\section{Shear-lag relaxation of a strained strip between two cuts}

A strained strip that is cut at both ends loses its axial stress at the new end faces. A compliant layer beneath it returns part of the stress through shear. This appendix derives the remaining stress profile, the length over which it recovers and the energy released, and evaluates them for a germanium strip on a model alumina bonding layer.

\subsection{Geometry, conventions and premises}

The strip occupies $|x|\le L/2$ and $0\le z\le h$. The bonding layer occupies $-t\le z\le 0$ and rests on a rigid substrate. Tensile stress is positive. All forces and energies are per unit width along $y$. The displacement $u$ is measured from the state before the cuts, so that $u=0$ there. The premises are as follows.
\begin{enumerate}
\item Before the cuts the strip has the uniform axial stress $\sigma_{xx}=\sigma_0$. The shear stress $\sigma_{xz}$ vanishes in strip and layer, and the top face is free of traction.
\item The cuts make the end faces $x=\pm L/2$ free of axial stress. The response to the cuts is linear elastic with small strains, and adhesion is perfect.
\item The axial displacement caused by the cuts is uniform through the strip thickness, $u=u(x)$. The normal stress $\sigma_{zz}$ in the strip is zero.
\item The layer carries shear but no axial force, and the contribution $\partial u_z/\partial x$ to the shear strain is dropped. The layer has shear modulus $G$.
\item The strip is wide along $y$, so that the cuts change no strain $\varepsilon_{yy}$. The cube axes of the crystal lie along $x$, $y$ and $z$.
\end{enumerate}

\subsection{Axial modulus of the strip}

Let $\Delta$ denote a change caused by the cuts. With $\Delta\varepsilon_{yy}=0$, Hooke's law for a cubic crystal reads
\begin{equation}
\Delta\sigma_{xx}=C_{11}\Delta\varepsilon_{xx}+C_{12}\Delta\varepsilon_{zz},\qquad
0=C_{12}\Delta\varepsilon_{xx}+C_{11}\Delta\varepsilon_{zz}.
\end{equation}
The second relation gives $\Delta\varepsilon_{zz}=-(C_{12}/C_{11})\Delta\varepsilon_{xx}$. Inserted into the first, it yields
\begin{equation}
\Delta\sigma_{xx}=E\,\Delta\varepsilon_{xx},\qquad
E=C_{11}-\frac{C_{12}^2}{C_{11}}.
\label{eq:modulus}
\end{equation}
Since $\Delta\varepsilon_{xx}=u'(x)$, the axial stress after the cuts is
\begin{equation}
\sigma(x)=\sigma_0+E\,u'(x).
\label{eq:hooke}
\end{equation}

For a narrow fin, premise 5 may be replaced by $\Delta\sigma_{yy}=0$ with free lateral contraction. The modulus is then the uniaxial one,
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},
\end{equation}
and $\sigma_0$ is the axial stress of the fin just before its ends are cut. The steps below hold for either modulus.

\subsection{Force balance}

Equilibrium along $x$ in the strip is $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$. Integration from $z=0$ to $z=h$, with $\sigma_{xz}(h)=0$ at the free top face, gives
\begin{equation}
h\,\sigma'(x)=\tau(x),\qquad \tau(x)=\sigma_{xz}(x,0).
\label{eq:balance}
\end{equation}
In the layer the axial stress is absent, so the same equilibrium equation reduces to $\partial_z\sigma_{xz}=0$. The shear stress is therefore uniform through the layer and equals $\tau$. The displacement rises linearly from zero at the substrate to $u$ at the strip, hence
\begin{equation}
\tau(x)=\frac{G}{t}\,u(x).
\label{eq:layer}
\end{equation}
This relation is local in $x$. Within the premises it therefore makes no difference whether the cuts also pass through the layer.

Equations \eqref{eq:hooke}, \eqref{eq:balance} and \eqref{eq:layer} combine to
\begin{equation}
u''(x)=\frac{u(x)}{\lambda^2},\qquad
\lambda=\sqrt{\frac{E\,h\,t}{G}}.
\label{eq:ode}
\end{equation}
The length $\lambda$ is the shear-lag length.

\subsection{Stress profile}

The general solution of \eqref{eq:ode} is $u=A\cosh(x/\lambda)+B\sinh(x/\lambda)$. The free ends require $\sigma(\pm L/2)=0$, that is $u'(\pm L/2)=-\sigma_0/E$:
\begin{equation}
\pm\frac{A}{\lambda}\sinh\frac{L}{2\lambda}
+\frac{B}{\lambda}\cosh\frac{L}{2\lambda}=-\frac{\sigma_0}{E}.
\end{equation}
Subtracting the two conditions gives $A=0$. Adding them fixes $B$, and
\begin{equation}
u(x)=-\frac{\sigma_0\lambda}{E}\,
\frac{\sinh(x/\lambda)}{\cosh(L/2\lambda)}.
\label{eq:u}
\end{equation}
Under tension the end at $x>0$ moves towards the centre, as the minus sign states. Differentiation and \eqref{eq:hooke} give the stress profile
\begin{equation}
\boxed{\;\sigma(x)=\sigma_0\left[1-
\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right]\;}
\label{eq:profile}
\end{equation}
with $x$ measured from the centre.

The shear stress follows from \eqref{eq:balance}:
\begin{equation}
\tau(x)=-\frac{\sigma_0h}{\lambda}\,
\frac{\sinh(x/\lambda)}{\cosh(L/2\lambda)}.
\end{equation}
Its magnitude is largest at the ends, where it equals $(|\sigma_0|h/\lambda)\tanh(L/2\lambda)$. Integrating \eqref{eq:balance} over half the strip gives
\begin{equation}
\int_0^{L/2}\tau\,dx=-h\,\sigma(0),
\end{equation}
so the shear on each half balances the axial force at the centre.

\subsection{Consequences for the strip length}

The stress at the centre and the stress averaged over the length are
\begin{equation}
\sigma(0)=\sigma_0\left[1-\frac{1}{\cosh(L/2\lambda)}\right],\qquad
\langle\sigma\rangle=\sigma_0\left[1-\frac{2\lambda}{L}
\tanh\frac{L}{2\lambda}\right].
\label{eq:mean}
\end{equation}
For the centre to keep a fraction $f$ of the initial stress, with $0<f<1$, the first relation requires
\begin{equation}
L_f=2\lambda\,\operatorname{arcosh}\frac{1}{1-f}.
\label{eq:lf}
\end{equation}

Two limits show the roles of the lengths. At a fixed distance $d=L/2-x$ from one end, $L\to\infty$ gives
\begin{equation}
\sigma\to\sigma_0\left(1-e^{-d/\lambda}\right),
\end{equation}
so the stress recovers exponentially from a single cut. For $L\ll\lambda$, expansion of both hyperbolic cosines to second order gives
\begin{equation}
\sigma(x)\simeq\frac{\sigma_0}{2\lambda^2}
\left(\frac{L^2}{4}-x^2\right).
\end{equation}
The stress kept by a short strip is then parabolic, and its centre value scales as $L^2$.

\subsection{Energy and uniqueness}

Relative to the state before the cuts, a displacement $u$ changes the elastic energy by
\begin{equation}
\Delta U[u]=\int_{-L/2}^{L/2}\left[
h\left(\sigma_0u'+\frac{E}{2}u'^2\right)+\frac{G}{2t}u^2\right]dx.
\label{eq:energy}
\end{equation}
The first term is the work of the initial stress, the second the quadratic energy of the strip and the third the shear energy of the layer. Let $u$ be the solution \eqref{eq:u} and $v$ any other smooth displacement. Then
\begin{equation}
\begin{aligned}
\Delta U[u+v]-\Delta U[u]={}&\int_{-L/2}^{L/2}\left(h\sigma v'+\frac{G}{t}uv\right)dx\\
&+\int_{-L/2}^{L/2}\left(\frac{Eh}{2}v'^2+\frac{G}{2t}v^2\right)dx.
\end{aligned}
\label{eq:variation}
\end{equation}
Integration by parts turns the first integral into
\begin{equation}
\bigl[h\sigma v\bigr]_{-L/2}^{L/2}
-\int_{-L/2}^{L/2}\left(h\sigma'-\frac{G}{t}u\right)v\,dx=0,
\end{equation}
because the ends are stress-free and the force balance holds. The second integral in \eqref{eq:variation} is positive unless $v=0$. The solution is therefore the unique minimum of the energy.

Setting $v=u$ in the vanishing first integral gives
\begin{equation}
\int_{-L/2}^{L/2}\left(Eh\,u'^2+\frac{G}{t}u^2\right)dx
=-h\sigma_0\int_{-L/2}^{L/2}u'\,dx.
\end{equation}
Half of this expression replaces the quadratic terms in \eqref{eq:energy}. Since $u$ is odd, $\int u'\,dx=2u(L/2)$, and
\begin{equation}
\Delta U=h\sigma_0\,u(L/2)
=-\frac{h\sigma_0^2\lambda}{E}\tanh\frac{L}{2\lambda}.
\label{eq:release}
\end{equation}
For $L\to\infty$ the released energy tends to $h\sigma_0^2\lambda/(2E)$ per cut end.

\subsection{Consistency of the reduced description}

The definition of $\lambda$ implies
\begin{equation}
\frac{\lambda}{h}\,\frac{\lambda}{t}=\frac{E}{G}.
\label{eq:product}
\end{equation}
Thus $\lambda$ can be much larger than both thicknesses only if the layer is much softer in shear than the strip is in extension. Two estimates show why these ratios matter.

First, take $\sigma'$ as uniform through the strip. The shear stress in the strip then falls linearly, $\sigma_{xz}=\tau(1-z/h)$. With $\partial u_z/\partial x$ dropped, the difference of axial displacement between top and bottom is $\tau h/(2C_{44})$. Divided by the layer displacement $\tau t/G$, it is
\begin{equation}
r_{\mathrm s}=\frac{Gh}{2C_{44}t}
=\frac{E}{2C_{44}}\left(\frac{h}{\lambda}\right)^2.
\label{eq:rs}
\end{equation}

Second, consider an isotropic layer with $\sigma_{zz}=0$, $\Delta\varepsilon_{yy}=0$ and Poisson's ratio $0\le\nu\le1/2$. Its axial modulus is $2G/(1-\nu)\le4G$. The linear displacement profile has the mean axial strain $u'/2$, so the omitted axial force is at most $2Gtu'$ in magnitude. Relative to the change $Ehu'$ of the force in the strip, its magnitude is bounded by
\begin{equation}
r_{\mathrm l}\le\frac{2Gt}{Eh}=2\left(\frac{t}{\lambda}\right)^2.
\label{eq:rl}
\end{equation}

\subsection{Numerical illustration: germanium on a model alumina layer}

The compiled elastic constants of germanium are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (R\aa sander 2015). Equation \eqref{eq:modulus} gives $E=$ 111 GPa.

For dense corundum with its $c$ axis normal to the layer, the shear modulus is $C_{44}=$ 146.8 GPa (compiled value, Oses 2018). The product in \eqref{eq:product} would then be 0.757. This is below 1, so $\lambda$ could not exceed both $h$ and $t$. The illustration therefore uses a compliant model layer of porous alumina, with an assumed effective shear modulus $G=$ 2 GPa. The results below belong to this model.

The strip has $h=$ 20 nm and $L=$ 400 nm, the layer has $t=$ 20 nm, and the tensile stress before the cuts is $\sigma_0=$ 0.5 GPa. The shear-lag length is
\begin{equation}
\lambda=\sqrt{\frac{Eht}{G}}=149\ \mathrm{nm}.
\end{equation}
The estimates \eqref{eq:rs} and \eqref{eq:rl} give $r_{\mathrm s}=$ 0.015 and $r_{\mathrm l}\le$ 0.036.

The profile \eqref{eq:profile} and its average \eqref{eq:mean} yield the following stresses.
\begin{center}
\begin{tabular}{lcc}
\hline
Position & Stress (GPa) & Fraction of $\sigma_0$\\
\hline
Centre, $x=0$ & 0.255 & 0.511\\
Halfway to an end, $x=L/4$ & 0.198 & 0.396\\
End, $x=L/2$ & 0 & 0\\
Average over $L$ & 0.175 & 0.350\\
\hline
\end{tabular}
\end{center}

Each end moves inwards by 0.585 nm. The layer shear strain there is 0.0292, and the shear stress has the magnitude 0.0585 GPa. For the centre to keep the fraction $f=$ 0.9 of the initial stress, \eqref{eq:lf} requires a strip length of 893 nm. The chosen strip is shorter than this, and its centre accordingly keeps a smaller fraction of $\sigma_0$.

The average stress stays below the centre stress at every strip length shown, and at $L_f$, where the centre keeps the fraction $f=$ 0.9, the average is only 0.668 of $\sigma_0$. The curves show both fractions from \eqref{eq:mean} against $L$, with $h=$ 20 nm, $t=$ 20 nm, $E=$ 111 GPa and $G=$ 2 GPa held fixed.

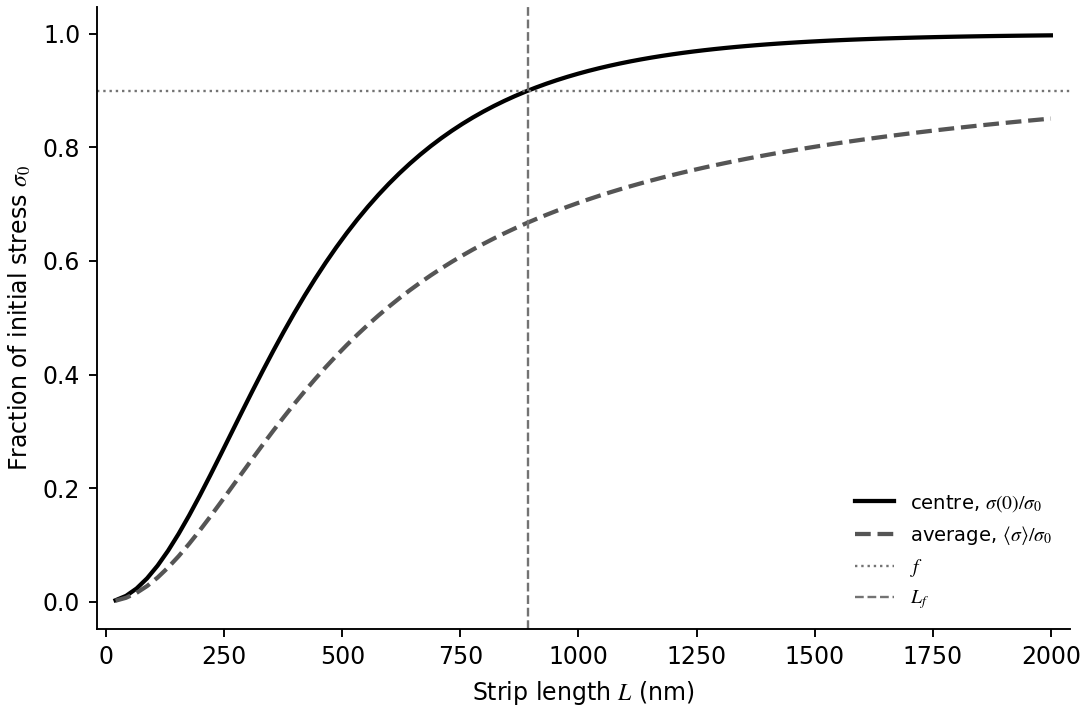

